# Acoustic deformation-potential mobility of a Fang–Howard electron gas

An electron gas in a Fang–Howard state, scattered by acoustic phonons through an unscreened deformation potential, has in the equipartition regime the mobility

$$\mu=\frac{16\,e\hbar^3\rho v_l^2}{3\,b\,m^2D^2k_BT}.\tag{1}$$

Four premises fix the symbols and the range of validity. Units are SI.

1. Electrons have charge $-e$, two degenerate spin directions and an isotropic parabolic mass $m$. An impenetrable barrier fills $z<0$. The channel fills $z>0$ and has permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
2. The model keeps a single subband. All electrons, $n$ per unit area, occupy the states $A^{-1/2}e^{i\mathbf k\cdot\mathbf r}\psi(z)$, where $A$ is the area and $\mathbf r$ and $\mathbf k$ lie in the plane. The energy above the subband edge is $E_k=\hbar^2k^2/2m$, and the envelope is the Fang–Howard function $\psi(z)=\sqrt{b^3/2}\;z\,e^{-bz/2}$.
3. The lattice is one isotropic elastic continuum on both sides of the interface, with volume $\Omega=AL$, mass density $\rho$ and longitudinal sound speed $v_l$. Its phonons are in equilibrium at temperature $T$.
4. A displacement field $\mathbf u$ shifts the band edge by $D\,\nabla\cdot\mathbf u$. This coupling is unscreened and is the sole scattering mechanism of the model. It is treated with the golden rule and the Boltzmann equation, to first order in the driving field.

## Problem 1. Beside $b$: which energy is minimised?

The positive charge that balances the electrons, including the polarisation charge of the interface, lies at $z\le0$, and the channel holds no other charge. Find the $b$ that minimises the total energy in the Hartree approximation, and locate the subband edge in the resulting well.

**Solution.** With $s=bz$, the fraction of the electrons lying deeper than $z$ is

$$G=\int_z^\infty\psi^2\,dz'=e^{-s}\left(1+s+\tfrac12s^2\right).$$

The field vanishes deep in the channel, so by Gauss's law it equals $enG/\varepsilon$ at depth $z$. The field at $z<0$ does not depend on $b$. The field energy in the channel, per electron, is

$$U=\frac1n\int_0^\infty\frac\varepsilon2\left(\frac{enG}{\varepsilon}\right)^2dz=\frac{e^2n}{2\varepsilon b}\int_0^\infty G^2\,ds=\frac{33\,e^2n}{32\,\varepsilon b}.$$

Here $G^2=e^{-2s}(1+2s+2s^2+s^3+\tfrac14s^4)$ and $\int_0^\infty s^je^{-2s}ds=j!/2^{j+1}$ give $\int_0^\infty G^2ds=33/16$. The kinetic energy of confinement is

$$K=\frac{\hbar^2}{2m}\int_0^\infty\left(\frac{d\psi}{dz}\right)^2dz=\frac{\hbar^2b^2}{8m},$$

and the kinetic energy in the plane does not depend on $b$. Since $K\propto b^2$ and $U\propto1/b$, the sum $K+U$ is smallest where $K=U/2$:

$$b=\left(\frac{33\,m e^2n}{8\,\varepsilon\hbar^2}\right)^{1/3}.\tag{2}$$

The potential energy of one electron, measured from the interface, is $V(z)=(e^2n/\varepsilon)\int_0^zG\,dz'$. Because $\psi^2=-dG/dz$, an integration by parts gives its mean as $(e^2n/\varepsilon)\int_0^\infty G^2dz=2U$. The subband edge, taken as the mean energy in the state $\psi$, is therefore $K+2U=5U/2$. With $\int_0^\infty G\,ds=3$, the potential levels off at $V(\infty)=3e^2n/\varepsilon b$, and the edge lies below that level by

$$\Delta=V(\infty)-\tfrac52U=\frac{27\,e^2n}{64\,\varepsilon b}.\tag{3}$$

> *In the margin.* The total energy per electron contains $U$, whereas the subband edge contains $2U$. Minimising the edge, with the potential allowed to follow $b$, would make $b^3$ twice as large as in (2).

## Problem 2. Beside $k_BT$: why does the phonon wave number drop out?

Find the transition rate from $\mathbf k$ to $\mathbf k'$, and reduce it to its equipartition form.

**Solution.** Let $\mathbf R=(\mathbf r,z)$. A mode with wave vector $\mathbf Q$, frequency $\omega$, unit polarisation vector $\hat{\mathbf e}$ and annihilation operator $a$ contributes the displacement

$$\mathbf u=\sqrt{\frac{\hbar}{2\rho\Omega\omega}}\;\hat{\mathbf e}\left(a\,e^{i\mathbf Q\cdot\mathbf R}+a^\dagger e^{-i\mathbf Q\cdot\mathbf R}\right).$$

The divergence brings down $\mathbf Q\cdot\hat{\mathbf e}$, which vanishes for transverse modes. For a longitudinal mode it equals $Q$, and $\omega=v_lQ$. The coupling of that mode is thus

$$iC_Q\left(a\,e^{i\mathbf Q\cdot\mathbf R}-a^\dagger e^{-i\mathbf Q\cdot\mathbf R}\right),\qquad C_Q^2=\frac{D^2\hbar Q}{2\rho\Omega v_l}.$$

In the matrix element, the integral over the plane requires the in-plane part of $\mathbf Q$ to be $\mathbf q=\mathbf k'-\mathbf k$ for absorption and $-\mathbf q$ for emission. The integral over $z$ leaves $q_z$ free and supplies the form factor

$$F(q_z)=\int_0^\infty\psi^2e^{iq_zz}\,dz$$

or its complex conjugate. Write $x=\hbar\omega/k_BT$, and let $N=1/(e^x-1)$ be the phonon occupation. With $Q^2=q^2+q_z^2$, the golden rule gives

$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\sum_{q_z}C_Q^2|F|^2\Big[N\,\delta(E_{k'}-E_k-\hbar\omega)+(N+1)\,\delta(E_{k'}-E_k+\hbar\omega)\Big].\tag{4}$$

The equipartition regime is defined by two further premises: $x\ll1$, so that $N$ and $N+1$ are both replaced by $1/x$, and elastic scattering, so that $\hbar\omega$ is dropped from the delta functions. The two terms then merge, with the strength

$$\frac{2C_Q^2}{x}=\frac{D^2k_BT}{\rho v_l^2\,\Omega}.$$

Replacing the sum over $q_z$ by $L\int dq_z/2\pi$ yields

$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{D^2k_BT}{\rho v_l^2A}\,I\,\delta(E_{k'}-E_k),\qquad I=\int_{-\infty}^{\infty}\frac{dq_z}{2\pi}\,|F|^2.\tag{5}$$

> *In the margin.* The squared coupling grows as $Q$ and the occupation falls as $1/Q$, so their product is constant. Absorption and emission each supply half of (5). The rate does not depend on the angle between $\mathbf k$ and $\mathbf k'$.

## Problem 3. Beside 16/3: where does the shape of the envelope enter?

Evaluate $I$, and find the mean of $q_z^2$ over the phonons that take part.

**Solution.** The form factor is the Fourier transform of $\psi^2$. Parseval's theorem gives

$$I=\int_0^\infty\psi^4\,dz=\frac{b^6}{4}\int_0^\infty z^4e^{-2bz}\,dz=\frac{b^6}{4}\,\frac{4!}{(2b)^5}=\frac{3b}{16}.\tag{6}$$

The distribution over $q_z$ follows from the transform itself:

$$F=\frac{b^3}{(b-iq_z)^3},\qquad|F|^2=\frac{1}{(1+q_z^2/b^2)^3}.$$

With $y=q_z/b$, the substitution $y=\tan\phi$ gives

$$\int_{-\infty}^\infty\frac{dy}{(1+y^2)^3}=\frac{3\pi}{8},\qquad\int_{-\infty}^\infty\frac{y^2\,dy}{(1+y^2)^3}=\frac{\pi}{8}.$$

The first integral reproduces (6). The ratio of the two is the mean taken with the weight $|F|^2$:

$$\langle q_z^2\rangle=\frac{b^2}{3}.\tag{7}$$

> *In the margin.* The width that governs the scattering is $1/I=16/3b$. It is $16/9$ times the mean depth of the gas, $\bar z=\int_0^\infty G\,dz=3/b$. A thinner gas couples to a wider range of $q_z$, and every mode in that range enters with the same equipartition strength, so the rate rises in proportion to $b$.

## Problem 4. Beside $m^2$: where are the Pauli factors and the thermal average?

Solve the Boltzmann equation with the rate (5) and obtain the mobility, for any degeneracy of the gas.

**Solution.** Let $f$ and $f'$ be the occupations of $\mathbf k$ and $\mathbf k'$. The rate (5) is symmetric in the two states, so the collision term is

$$\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\big[f'(1-f)-f(1-f')\big]=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,(f'-f).$$

The products $ff'$ have cancelled. Put $f=f_0(E_k)+\delta f$, where $f_0$ is the Fermi function and $\delta f$ is proportional to the cosine of the angle between $\mathbf k$ and the driving field $\boldsymbol{\mathcal E}$. Since $W$ is isotropic, the sum over $\delta f'$ vanishes. The collision term becomes $-\delta f/\tau$, with $1/\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}$.

The coupling conserves spin, so the final states are counted with the density of states per area of one spin direction, $g=m/2\pi\hbar^2$. Equations (5) and (6) give

$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{D^2k_BT}{\rho v_l^2}\,I\,g=\frac{3\,b\,mD^2k_BT}{16\,\hbar^3\rho v_l^2}.\tag{8}$$

With the electron velocity $\mathbf v=\hbar\mathbf k/m$, the linearised Boltzmann equation reads

$$-e\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\frac{\partial f_0}{\partial E}=-\frac{\delta f}{\tau}.$$

The current density is $-(2e/A)\sum_{\mathbf k}\mathbf v\,\delta f$. The angular mean of the squared velocity component along the field is $E/m$, and $\tau$ does not depend on $E$. The sheet conductivity is therefore

$$\sigma=\frac{e^2\tau}{m}\,2g\int_0^\infty E\left(-\frac{\partial f_0}{\partial E}\right)dE=\frac{e^2\tau}{m}\,2g\int_0^\infty f_0\,dE=\frac{ne^2\tau}{m}.$$

Hence $\mu=\sigma/ne=e\tau/m$, and inserting (8) gives (1).

> *In the margin.* One factor $m$ in (1) comes from the density of final states and the other from the inertia in $e\tau/m$. The integration by parts did not use the position of the Fermi level, so (1) holds at any degeneracy under the stated premises.

## Problem 5. Beside $n^{-1/3}$: what does the exponent rest on?

Find the dependence of $\mu$ on $n$, $T$ and $m$. Then add a fixed sheet charge $-eN_d$ per unit area, lying deeper than the gas reaches and balanced at $z\le0$, and find the density exponent again.

**Solution.** Inserting (2) into (1) gives

$$\mu=\frac{16\,e\hbar^3\rho v_l^2}{3\,m^2D^2k_BT}\left(\frac{8\,\varepsilon\hbar^2}{33\,me^2n}\right)^{1/3}\propto n^{-1/3}\,T^{-1}\,m^{-7/3},\tag{9}$$

where the other parameters are held fixed. The sheet resistance $1/ne\mu$ varies as $n^{-2/3}T$.

With the fixed charge, the field across the gas is $e(N_d+nG)/\varepsilon$. In its square, the term in $N_d^2$ does not depend on $b$. The cross term adds $(e^2N_d/\varepsilon)\int_0^\infty G\,dz=3e^2N_d/\varepsilon b$ to $U$. The energy $U$ still varies as $1/b$, so the condition $K=U/2$ now gives

$$b^3=\frac{12\,me^2}{\varepsilon\hbar^2}\left(N_d+\frac{11}{32}\,n\right).\tag{10}$$

Equation (1) holds with this $b$, and the exponent becomes

$$\frac{\partial\ln\mu}{\partial\ln n}=-\frac13\,\frac{11\,n}{11\,n+32\,N_d}.\tag{11}$$

> *In the margin.* The density enters (1) through the thickness of the gas and through nothing else. The exponent is $-1/3$ when the gas is confined by the field of the charge that balances it, and it tends to zero when $N_d\gg n$.

## Problem 6. Beside "equipartition": how warm is warm enough?

Keep the full phonon occupation and the phonon energy in (4). Let the gas be degenerate, with $k_F=\sqrt{2\pi n}$ and $E_F=\hbar^2k_F^2/2m$. Take $k_BT$ and the phonon energies to be small against $E_F$, so that both electron wave vectors can be placed on the Fermi circle. Take the distribution to be a Fermi function drifting with a small velocity $\mathbf v_d$, that is $f=f_0(E_k-\hbar\mathbf k\cdot\mathbf v_d)$. Find the mobility $\mu_T$ from the balance of momentum, and bound its departure from (1).

**Solution.** Consider absorption from $\mathbf k$ to $\mathbf k'$ together with the reverse emission of the same phonon. With $w=(2\pi/\hbar)\,C_Q^2|F|^2\,\delta(E_{k'}-E_k-\hbar\omega)$, their net rate is

$$w\big[Nf(1-f')-(N+1)f'(1-f)\big]=wNf(1-f')\left(1-e^{\hbar\mathbf q\cdot\mathbf v_d/k_BT}\right).$$

This step uses $N+1=Ne^x$ and the exponential form of $f/(1-f)$. To first order in $\mathbf v_d$, the net rate is $-wNf_0(1-f_0')\,\hbar\mathbf q\cdot\mathbf v_d/k_BT$.

Each net transition gives the electrons the momentum $\hbar\mathbf q$, and the mean of $\mathbf q\,(\mathbf q\cdot\mathbf v_d)$ over directions is $q^2\mathbf v_d/2$. Write the resulting force per area as $-nm\mathbf v_d/\tau_T$. Balancing it against $-ne\boldsymbol{\mathcal E}$ gives $\mu_T=e\tau_T/m$, where

$$\frac{nm}{\tau_T}=\frac2A\sum_{\mathbf k,\mathbf k',q_z}wNf_0(1-f_0')\,\frac{\hbar^2q^2}{2k_BT}.$$

Each sum over an electron wave vector becomes $Ag\int dE$ times an angular mean. The delta function removes one energy integral. For a degenerate gas the other extends over all energies:

$$\int_{-\infty}^\infty f_0(E)\big[1-f_0(E+\hbar\omega)\big]dE=\hbar\omega\,(N+1).$$

On the Fermi circle $q^2=2k_F^2(1-\cos\theta)$, where $\theta$ is the scattering angle. With $g\hbar^2k_F^2=nm$, the factors combine to

$$\frac1{\tau_T}=\frac{mD^2k_BT}{\hbar^3\rho v_l^2}\int_0^{2\pi}\frac{d\theta}{2\pi}\,(1-\cos\theta)\int_{-\infty}^\infty\frac{dq_z}{2\pi}\,|F|^2S(x),$$

$$S(x)=x^2N(N+1)=\left[\frac{x/2}{\sinh(x/2)}\right]^2.$$

Setting $S=1$ returns (8). Let angle brackets denote the mean over $\theta$ and $q_z$ with the weight $(1-\cos\theta)|F|^2$, normalised to one. Then

$$\mu_T=\frac{\mu}{\langle S\rangle},\qquad x=\frac{\hbar v_l}{k_BT}\sqrt{2k_F^2(1-\cos\theta)+q_z^2}.\tag{12}$$

For the bound, compare power series term by term. Since $(2j+1)!\ge6^jj!$, every real $t$ satisfies $1\le(\sinh t)/t\le e^{t^2/6}$, and so $e^{-x^2/12}\le S\le1$. Jensen's inequality for the convex exponential then gives $e^{-\langle x^2\rangle/12}\le\langle S\rangle\le1$.

The angular mean of $(1-\cos\theta)^2$ is $3/2$, so $\langle q^2\rangle=3k_F^2$. Together with (7), this gives

$$\langle x^2\rangle=\left(\frac{\hbar v_l}{k_BT}\right)^2\left(3k_F^2+\frac{b^2}{3}\right).\tag{13}$$

The mobility is thus enclosed by

$$\mu\le\mu_T\le\mu\,e^{(T_*/T)^2},\qquad k_BT_*=\hbar v_l\sqrt{\frac{k_F^2}{4}+\frac{b^2}{36}}.\tag{14}$$

> *In the margin.* The function $S$ is even and begins as $1-x^2/12$, so there is no correction of first order in $x$. The temperature to compare with $T$ is $T_*$, which is the root-mean-square phonon energy divided by $\sqrt{12}\,k_B$.

## Problem 7. Beside the numbers: an AlGaN/GaN gas

Apply the results to an AlGaN/GaN gas of density 10¹³ cm⁻² at 100 K, with the $c$ axis along $z$ and $N_d=0$.

Use two compiled values for GaN: the static dielectric constant along $c$, $\varepsilon_r$ = 10.4 (Ioffe Institute), and the elastic constant $C_{11}$ = 390 GPa (Oses 2018). A longitudinal wave in the basal plane has $\rho v_l^2=C_{11}$. The model adopts this value for all directions and takes both constants as independent of temperature.

The assumed parameters are $m$ = 0.2 $m_e$, with $m_e$ the free-electron mass, $D$ = 9 eV and $\rho$ = 6000 kg/m³. The results are therefore those of the model. Find the mobility, its change under an assumed fixed charge $N_d$ = 10¹² cm⁻², and the correction to equipartition.

**Solution.** *The well.* Equation (2) gives $b$ = 1.24 nm⁻¹. The mean depth is $3/b$ = 2.43 nm and the scattering width is $16/3b$ = 4.32 nm. The Fermi wave number is 0.793 nm⁻¹, and $E_F$ = 120 meV.

Equation (3) gives $\Delta$ = 59.4 meV, which is smaller than $E_F$. The filled states thus reach above $V(\infty)$, and at this density the single subband of the second premise is a constraint imposed on the model, which the Hartree well does not enforce by itself.

*The mobility.* Equations (8) and (1) give

> $\tau$ = 3.78 ps and $\mu$ = 3.32 × 10⁴ cm²/(V s).

The corresponding sheet resistance is 18.8 Ω per square. The assumed $\rho$ does not enter these values, because (1) contains it in the product $\rho v_l^2=C_{11}$. The assumed $D$ and $m$ enter as $D^{-2}m^{-7/3}$, by (9).

*The fixed charge.* With the assumed $N_d$, equation (10) raises $b$ to 1.34 nm⁻¹, and the mobility falls to 3.05 × 10⁴ cm²/(V s). The density exponent (11) changes from $-1/3$ to −0.26.

The plot below shows the mobility (1) against the density at 100 K, without fixed charge and with $N_d$ = 10¹² cm⁻². Without fixed charge it follows $n^{-1/3}$ throughout, whereas with it the mobility levels off at low density towards 5.01 × 10⁴ cm²/(V s), because $N_d$ alone then sets the thickness of the gas. The two regimes meet at $n=32N_d/11$ = 2.91 × 10¹² cm⁻², where the exponent (11) is $-1/6$.

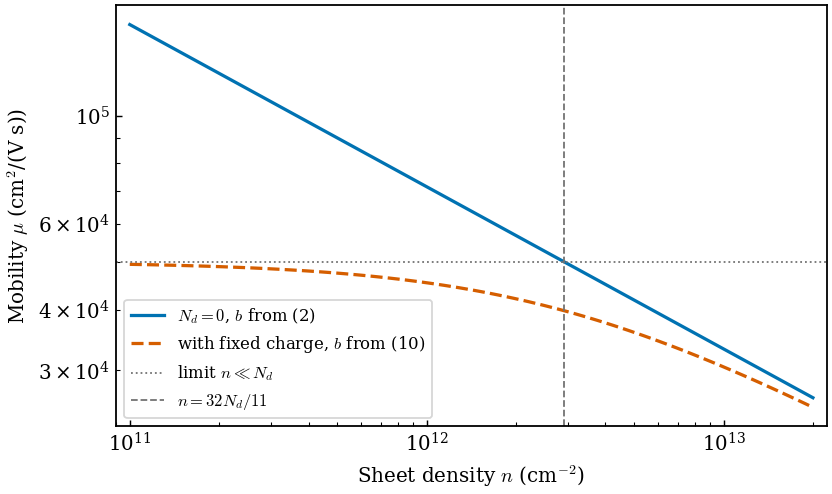

*The correction to equipartition.* Return to $N_d=0$. The sound speed of the model is $v_l=\sqrt{C_{11}/\rho}$ = 8060 m/s. By (13), the root-mean-square phonon energy is 8.21 meV, while $k_BT$ = 8.62 meV. Both are less than a tenth of $E_F$, in line with the premises of Problem 6.

Their ratio is $\sqrt{\langle x^2\rangle}$ = 0.95, which is of order one, so the departure from (1) has to be taken from (12) and (14). With $T_*$ = 27.5 K, the bound (14) allows $\mu_T$ to exceed $\mu$ by at most 7.9 percent. Numerical integration of (12) gives $\langle S\rangle$ = 0.929, an increase of 7.7 percent.

At 10¹³ cm⁻² and 100 K, the single-subband model with unscreened deformation-potential scattering therefore has the mobility 3.32 × 10⁴ cm²/(V s) in equipartition, and 3.58 × 10⁴ cm²/(V s) with the full phonon occupation in the drifting Fermi distribution.